# Trap energy in the excess base current of a stressed emitter-base edge

## Statement

In a silicon npn transistor, reverse emitter-base stress leaves interface traps along the emitter perimeter $P$. Let these traps lie at an energy $\Delta$ from the intrinsic level, with equal surface recombination velocity $s$ for both carriers. Define

$$u=\frac{qV_{BE}}{2kT},\qquad \eta=\frac{\Delta}{kT},\qquad b=e^{-u}\cosh\eta .$$

For a junction field of constant magnitude $E$ and $b<1$, the excess base current is, to first order in $b$,

$$\Delta I_B=qPs\,n_i\,\frac{\pi kT}{2qE}\,e^{qV_{BE}/2kT}\left(1-\frac{2b}{\pi}\right).$$

The factor before the bracket is the midgap result at strong forward bias, with ideality factor 2. The bracket is the first correction when the midgap assumption $\Delta=0$ is dropped.

**Premises.** Recombination is steady and follows Shockley-Read-Hall statistics. Carriers are non-degenerate, and the quasi-Fermi levels are flat and separated by $qV_{BE}$. Conditions are uniform along the perimeter, and the constant field extends over all $y$, the surface coordinate across the junction.

## Where the assumption enters

The recombination rate per unit area is

$$U=s\,\frac{np-n_i^2}{n+p+n_1+p_1},\qquad n_1=n_ie^{\eta},\quad p_1=n_ie^{-\eta}.$$

The trap energy enters through $n_1+p_1=2n_i\cosh\eta$. This sum has its minimum, $2n_i$, at midgap. A shift of the level in either direction therefore raises the denominator and lowers the current.

## Proof

Measure $y$ from the point where $n=p$, towards the emitter, and set $x=qEy/kT$. Then $n=n_ie^{u+x}$ and $p=n_ie^{u-x}$, so

$$U=s\,n_i\,\frac{\sinh u}{\cosh x+b}.$$

Each recombination event takes one hole from the base, hence $\Delta I_B=qP\int U\,dy$. With $t=e^x$,

$$\int_{-\infty}^{\infty}\frac{dx}{\cosh x+b}=\int_0^\infty\frac{2\,dt}{t^2+2bt+1}=\frac{2\arccos b}{\sqrt{1-b^2}}.$$

This gives

$$\Delta I_B=qPs\,n_i\,\frac{kT}{qE}\,\sinh u\;\frac{2\arccos b}{\sqrt{1-b^2}}.$$

The last fraction expands as $\pi-2b+\pi b^2/2+\dots$, and $\sinh u=\tfrac12e^u(1-e^{-2u})$. Since $\cosh\eta\ge1$, $e^{-2u}\le b^2$, so the factor in $\sinh u$ adds no first-order term. The stated result follows.

At fixed $E$ and $T$, $db/du=-b$. The ideality factor $m=(q/kT)\,dV_{BE}/d\ln\Delta I_B$ is then, to first order,

$$m=2\left(1-\frac{2b}{\pi}\right).$$

## Size of the correction

Take $T=$ 300 K, $V_{BE}=$ 0.6 V and an assumed trap offset $\Delta=$ 0.25 eV. The quantities $P$, $s$, $n_i$ and $E$ cancel from the relative correction.

| Quantity | Value |
|---|---|
| $b$ | 0.0723 |
| Reduction of current, first order | 4.60 % |
| Reduction of current, closed form | 4.36 % |
| Ideality factor, first order | 1.91 |
| First-order reduction for $\Delta=0$ | 5.8 × 10⁻⁴ % |

The last row shows that the reduction in this model comes from the trap offset, not from the finite bias acting on midgap traps.

Setting $2b/\pi=f$ gives the bias at which the first-order reduction equals $f$:

$$V_f=\frac{2kT}{q}\ln\frac{2\cosh\eta}{\pi f}.$$

For $f=$ 1 % and the same offset, $V_f=$ 0.679 V. Below this bias the first-order reduction is larger than $f$, because $b$ grows as $V_{BE}$ falls.

$V_{BE}$ is varied in the figure at fixed $T=$ 300 K and $\Delta=$ 0.25 eV, which shows the reduction of the current relative to the midgap result at strong forward bias, to first order and in closed form. The two curves merge at high bias. Towards low bias both rise, and the first-order expression increasingly overestimates the reduction.

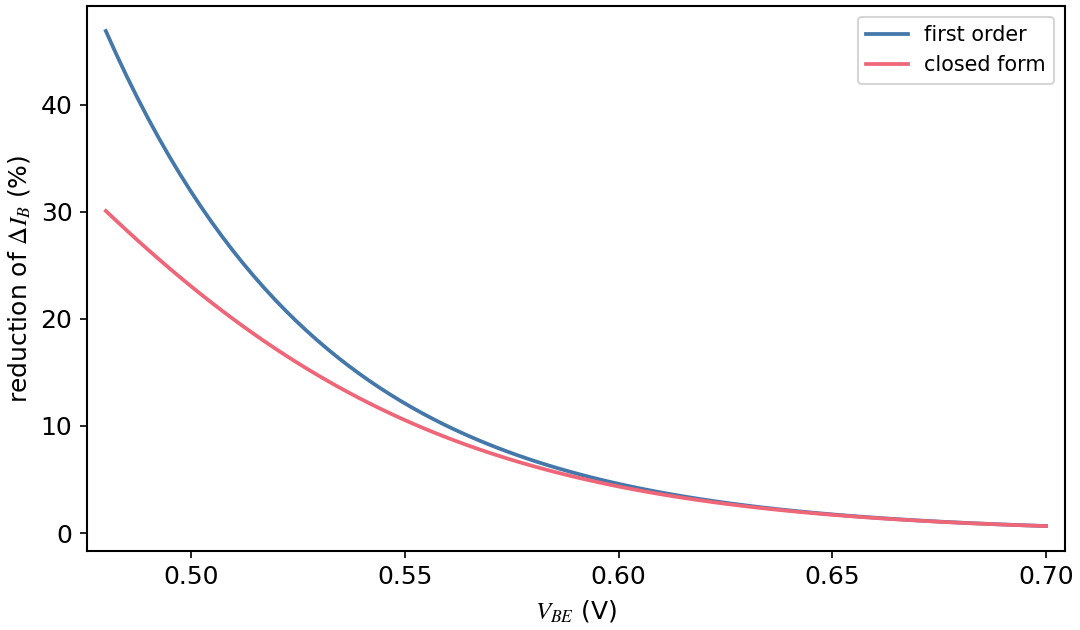

